## Hydrogen abstraction as a partial-equilibrium ladder: comments in the margin

> **The line under comment.** Let the steps $\mathrm{MH}_n+\mathrm{H}\rightleftharpoons\mathrm{MH}_{n-1}+\mathrm{H_2}$, $n=4,3,2,1$, with M = C or Si, be fast in both directions, and let all other reactions of these hydrides be slow. Then
> $$\frac{p_{\mathrm{MH}_n}}{p_{\mathrm{MH}_4}}=\Big(\prod_{m=n+1}^{4}K_m\Big)\Big(\frac{p_{\mathrm H}}{p_{\mathrm{H_2}}}\Big)^{4-n}.$$

### Comment 1. What the symbols stand for

The constant $K_n$ belongs to the step that takes one hydrogen atom from $\mathrm{MH}_n$:
$$K_n=\frac{p_{\mathrm{MH}_{n-1}}\,p_{\mathrm{H_2}}}{p_{\mathrm{MH}_n}\,p_{\mathrm H}}\quad\text{at equilibrium of this step.}$$
Two gas particles stand on each side, so the standard pressure cancels and $K_n$ is a pure number. Write $r=p_{\mathrm H}/p_{\mathrm{H_2}}$ and $\rho_n=p_{\mathrm{MH}_n}/p_{\mathrm{MH}_4}$. For $n=4$ the product is empty and $\rho_4=1$.

The gas is ideal. At each place its atoms and molecules share one temperature $T$, and their internal levels are populated according to that $T$. The electrons of the plasma take no part in the abstraction steps. Their influence enters through the value of $r$, which need not be the value for thermal dissociation of $\mathrm{H_2}$.

### Comment 2. The case to be worked

A microwave plasma in $\mathrm{H_2}$ and $\mathrm{CH_4}$ has a core at $T_h=$ 2500 K, where $r=$ 0.05. Gas flows from the core to a substrate. In the layer of gas next to the substrate the temperature is $T_s=$ 1200 K and $r=$ 0.01. The gas stays in this layer long enough for the abstraction steps to reach balance again. Wanted is the ratio $\rho_0=p_{\mathrm C}/p_{\mathrm{CH_4}}$ in that layer, with C the gaseous atom.

The step enthalpies and entropies below are assumed parameters of a model carbon hydride, taken as independent of temperature. All ratios computed from them are results of this model.

| Step | assumed $\Delta H_n$ in kJ/mol | assumed $\Delta S_n$ in J/(mol K) |
|---|---|---|
| $n=4$: $\mathrm{CH_4}\to\mathrm{CH_3}$ | 5 | 25 |
| $n=3$: $\mathrm{CH_3}\to\mathrm{CH_2}$ | 25 | 15 |
| $n=2$: $\mathrm{CH_2}\to\mathrm{CH}$ | −10 | 5 |
| $n=1$: $\mathrm{CH}\to\mathrm{C}$ | −100 | −10 |

With these,
$$K_n(T)=\exp\!\Big(\frac{\Delta S_n}{R}-\frac{\Delta H_n}{RT}\Big).$$

### Comment 3. An attempt that is wrong

**This attempt is wrong, and so is its answer.**

(a) The radicals are made in the core, so the step constants are those of the core:
$$K_n=K_n(T_h).$$
At 2500 K this gives $K_4=$ 15.9, $K_3=$ 1.82, $K_2=$ 2.95 and $K_1=$ 36.9.

(b) The hydrogen ratio is wanted next to the substrate, so $r=$ 0.01.

(c) Four steps lead from $\mathrm{CH_4}$ to C, hence
$$\rho_0^{\text{wrong}}=K_4(T_h)K_3(T_h)K_2(T_h)K_1(T_h)\,r^4 .$$

(d) **Wrong answer:** $p_{\mathrm C}/p_{\mathrm{CH_4}}=$ 3.16 × 10⁻⁵ next to the substrate.

### Comment 4. The symptom

The temperature $T_s$ appears nowhere in the answer. With $r$ held fixed, the layer could be at any temperature and the attempt would return the same ratio, although reactions with nonzero enthalpy are claimed to be balanced there.

A Gibbs energy turns this suspicion into a number. Add the four steps:
$$\mathrm{CH_4}+4\,\mathrm H\rightleftharpoons\mathrm C+4\,\mathrm{H_2},\qquad \Delta H_{\rm tot}=\sum_{n=1}^4\Delta H_n,\quad \Delta S_{\rm tot}=\sum_{n=1}^4\Delta S_n .$$
If every step is balanced in the layer, the Gibbs energy of this sum vanishes at $T_s$. The reaction quotient of the wrong composition is
$$Q=\frac{\rho_0^{\text{wrong}}}{r^4}=\exp\!\Big(\frac{\Delta S_{\rm tot}}{R}-\frac{\Delta H_{\rm tot}}{RT_h}\Big).$$
Insert it at the temperature of the layer:
$$\Delta G=\Delta H_{\rm tot}-T_s\Delta S_{\rm tot}+RT_s\ln Q=\Delta H_{\rm tot}\Big(1-\frac{T_s}{T_h}\Big).$$
The entropies have cancelled, and so has $r$. What remains is −41.6 kJ/mol instead of zero. The supposedly balanced gas still has a driving force to turn $\mathrm{CH_4}$ and H into C and $\mathrm{H_2}$, which contradicts the premise of balance.

### Comment 5. The faulty line

Line (a) is at fault. It assigns the constant to the place where a radical was first made. The balance in question is struck by collisions in the layer, and these occur at $T_s$. Lines (b) and (c) stand once (a) reads $K_n=K_n(T_s)$.

One rung shows how the memory of the core is lost. Take a single step with $p_{\mathrm H}$ and $p_{\mathrm{H_2}}$ held fixed. Let $y$ be the fraction of the pair $\mathrm{MH}_n$, $\mathrm{MH}_{n-1}$ that is present as $\mathrm{MH}_n$. With forward frequency $a=k_np_{\mathrm H}$ and reverse frequency $b=k_{-n}p_{\mathrm{H_2}}$,
$$\frac{dy}{dt}=-ay+b(1-y),\qquad y(t)=\frac{b}{a+b}+\Big(y(0)-\frac{b}{a+b}\Big)e^{-(a+b)t}.$$
The core temperature can enter through $y(0)$, and this term decays. The remaining term contains the rate coefficients of the layer.

### Comment 6. Mended derivation, first part: why each step is balanced by itself

A steady composition means that the total rate of change of each hydride is zero. That each single step is balanced has to be derived.

Measure rates as change of partial pressure per time at fixed volume and fixed local temperature. The net rate of step $n$ is
$$J_n=k_n\,p_{\mathrm{MH}_n}p_{\mathrm H}-k_{-n}\,p_{\mathrm{MH}_{n-1}}p_{\mathrm{H_2}} .$$
With all other reactions left out,
$$\dot p_{\mathrm{MH}_4}=-J_4,\quad \dot p_{\mathrm{MH}_3}=J_4-J_3,\quad \dot p_{\mathrm{MH}_2}=J_3-J_2,\quad \dot p_{\mathrm{MH}}=J_2-J_1,\quad \dot p_{\mathrm M}=J_1 .$$
In the steady state the first equation gives $J_4=0$. The second then gives $J_3=0$, and so on down to $J_1=0$. The ladder has no closed loop around which a steady net rate could run.

### Comment 7. Mended derivation, second part: which temperature the constant takes

From $J_n=0$,
$$\frac{p_{\mathrm{MH}_{n-1}}}{p_{\mathrm{MH}_n}}=\frac{k_n}{k_{-n}}\,r .$$
Both rate coefficients describe collisions in the same small volume. Under the thermal populations of Comment 1, detailed balance gives $k_n/k_{-n}=K_n(T)$ with the temperature $T$ of that volume. For the layer next to the substrate this is $T_s$.

Multiply the ratios from $\mathrm{MH}_4$ down to $\mathrm{MH}_n$. Each of the $4-n$ steps contributes one constant and one factor $r$:
$$\rho_n=r^{4-n}\prod_{m=n+1}^{4}K_m(T_s).$$
This is the line under comment, with the temperature written where it belongs. The ratio $r$ is likewise the local one, after the hydrides have exchanged hydrogen with the gas around them.

### Comment 8. Mended derivation, third part: the numbers

At 1200 K the model constants are $K_4=$ 12.3, $K_3=$ 0.496, $K_2=$ 4.97 and $K_1=$ 6770. With $r=$ 0.01 the product gives

**Right answer for the model:** $p_{\mathrm C}/p_{\mathrm{CH_4}}=$ 0.00204 next to the substrate.

The same steps give the whole ladder:

| Species | $\rho_n$, wrong | $\rho_n$, right | wrong / right |
|---|---|---|---|
| $\mathrm{CH_3}$ | 0.159 | 0.123 | 1.30 |
| $\mathrm{CH_2}$ | 0.00290 | 6.07 × 10⁻⁴ | 4.78 |
| $\mathrm{CH}$ | 8.56 × 10⁻⁵ | 3.02 × 10⁻⁵ | 2.84 |
| $\mathrm{C}$ | 3.16 × 10⁻⁵ | 0.00204 | 0.0155 |

The slip also changes the order of the minor species. The wrong column reads $\mathrm{CH_2}>\mathrm{CH}>\mathrm C$, while the right one reads $\mathrm C>\mathrm{CH_2}>\mathrm{CH}$.

### Comment 9. The size of the error, and its sign

The last column of the table has a closed form. The powers of $r$ are common to both results and cancel. By the van 't Hoff equation,
$$\ln\frac{\rho_n^{\text{wrong}}}{\rho_n}=\int_{T_s}^{T_h}\frac{\Lambda_n}{RT^2}\,dT=\frac{\Lambda_n}{R}\Big(\frac1{T_s}-\frac1{T_h}\Big),\qquad \Lambda_n=\sum_{m=n+1}^{4}\Delta H_m ,$$
where the second equality uses enthalpies independent of temperature. For the model $\Lambda_3=$ 5, $\Lambda_2=$ 30, $\Lambda_1=$ 20 and $\Lambda_0=$ −80 kJ/mol.

Since $T_h>T_s$, the bracket is positive and the sign of the error is the sign of $\Lambda_n$. The wrong attempt overstates $\mathrm{CH_3}$, $\mathrm{CH_2}$ and $\mathrm{CH}$, and it understates C. For the ratio asked for, the right value is 64.7 times the wrong one.

The plot below shows the ratio of the wrong to the right $\rho_n$ as the temperature of the layer is varied, with the core held at $T_h=$ 2500 K and the model enthalpies unchanged. The error is largest for C and smallest for $\mathrm{CH_3}$ at the marked layer temperature of 1200 K. All four ratios reach 1 when the layer is as hot as the core.

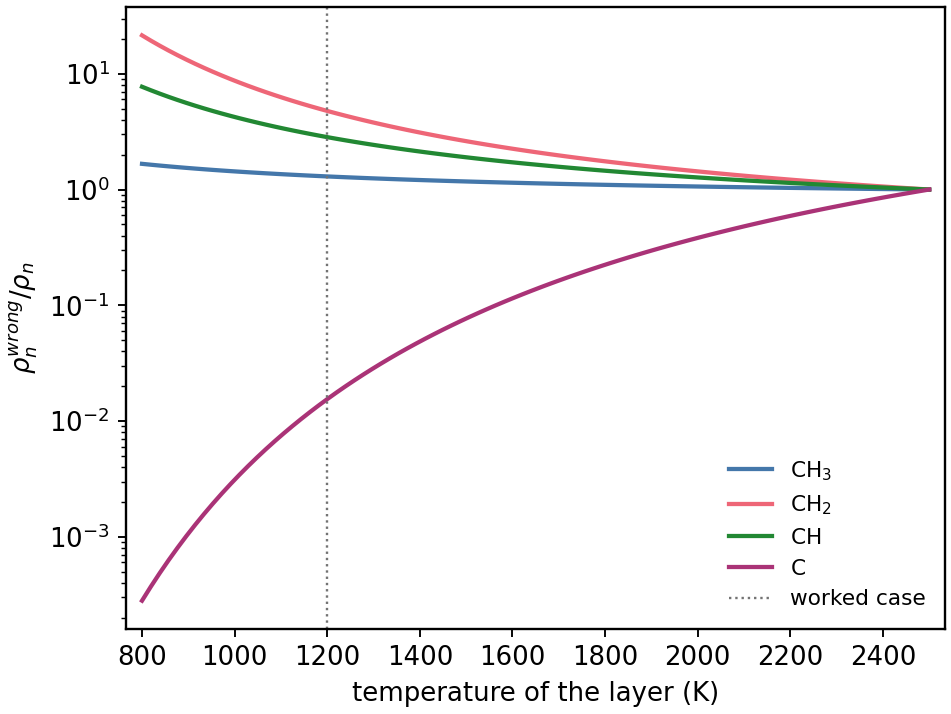

For $\mathrm{CH_3}$ the wrong value is 1.30 times the right one. A comparison of $\mathrm{CH_3}$ alone is therefore a weak test of the temperature used, because $\Lambda_3$ is the cumulative enthalpy of smallest magnitude in this model.

### Comment 10. The wrong number describes neither limit of the flow

Two limits can be stated without following the flow in detail.

- **Balance restored in the layer.** Constants and hydrogen ratio both belong to the layer, and $\rho_0=$ 0.00204.
- **Steps frozen on leaving the core.** If no hydride reacts on the way and diffusion does not separate the species, the core value arrives unchanged. Constants and hydrogen ratio both belong to the core:
$$\rho_0^{\text{core}}=r_{\rm core}^4\prod_{m=1}^{4}K_m(T_h),$$
which is 0.0197.

The core value is a correct use of the ladder at 2500 K. The wrong attempt combines the constants of the core with the hydrogen ratio of the layer. Its result, 3.16 × 10⁻⁵, lies below both limits. Temperature and $r$ have to be taken from the same place.

### Comment 11. How fast is fast?

Let $\mathrm{MH}_4$ be fed in and M be removed at the same steady rate $J$, for instance by deposition. The argument of Comment 6 then gives $J_n=J$ for every step. With $\varphi_n=k_np_{\mathrm{MH}_n}p_{\mathrm H}$ for the forward rate and $k_{-n}=k_n/K_n$,
$$J=\varphi_n\Big(1-\frac{1}{K_n}\frac{p_{\mathrm{MH}_{n-1}}}{p_{\mathrm{MH}_n}\,r}\Big)\quad\Rightarrow\quad \frac{p_{\mathrm{MH}_{n-1}}}{p_{\mathrm{MH}_n}}=K_n\,r\Big(1-\frac{J}{\varphi_n}\Big).$$
So "fast" means $J\ll\varphi_n$ at each rung. The deficits multiply:
$$\frac{p_{\mathrm M}}{p_{\mathrm{MH}_4}}=r^4\prod_{n=1}^{4}K_n\Big(1-\frac{J}{\varphi_n}\Big).$$
If $J/\varphi_n$ is at most 0.01 at every rung, $p_{\mathrm M}/p_{\mathrm{MH}_4}$ falls short of the ladder value by at most 3.94 percent. The rates have to be compared at the actual pressures. A large $k_n$ does not suffice if $p_{\mathrm{MH}_n}$ is small.

### Comment 12. An error in temperature can pass for an error in $r$

At fixed temperature $\rho_0\propto r^4$. The slip therefore has the same effect on $\rho_0$ as multiplying the true $r$ by
$$x=\exp\!\Big[\frac{\Delta H_{\rm tot}}{4R}\Big(\frac1{T_s}-\frac1{T_h}\Big)\Big],$$
which is 0.353 here. A value of $r$ fitted to $\rho_0$ with the wrong constants would absorb the slip: it would come out as $1/x$, or 2.84, times the true ratio. A second species exposes this. With the fitted $r$ the calculated $\rho_3$ is
$$\frac1x\,\exp\!\Big[\frac{\Lambda_3}{R}\Big(\frac1{T_s}-\frac1{T_h}\Big)\Big]$$
times the true one, a factor of 3.68.

For small errors in the layer temperature the relevant slope at fixed $r$ is
$$\frac{\partial\ln\rho_0}{\partial T_s}=\frac{\Delta H_{\rm tot}}{RT_s^2},$$
or −0.00668 per kelvin for the model.

### Comment 13. What the slip does to a deposition limit

Consider deposition of solid carbon from gaseous C atoms at $T_s$. The driving force per mole is $\mu_{\mathrm C}(\text{gas})-\mu_{\mathrm C}(\text{solid})$, and the gas term contains $RT_s\ln p_{\mathrm C}$. At a given $p_{\mathrm{CH_4}}$ the slip shifts it by
$$RT_s\ln\frac{\rho_0^{\text{wrong}}}{\rho_0}=\Delta H_{\rm tot}\Big(1-\frac{T_s}{T_h}\Big).$$
This is the Gibbs energy found as the symptom in Comment 4. The wrong attempt thus understates the driving force for deposition from atoms by 41.6 kJ/mol in the model. A limit between deposition and etching drawn from this driving force would be displaced accordingly.

### Comment 14. What $r$ and $T$ leave open

The ladder fixes how the hydrides share the element M. It does not fix how much M there is. With $p_\Sigma$ the sum of the five partial pressures,
$$p_{\mathrm{MH}_n}=p_\Sigma\,\frac{\rho_n}{\rho_0+\rho_1+\rho_2+\rho_3+\rho_4}.$$
For $p_\Sigma=$ 100 Pa next to the substrate the model gives $p_{\mathrm C}=$ 0.182 Pa and $p_{\mathrm{CH_3}}=$ 10.9 Pa. Slow reactions that form other molecules change $p_\Sigma$ with time. As long as they satisfy the condition of slowness, the shares follow the local $r$ and the local $T$.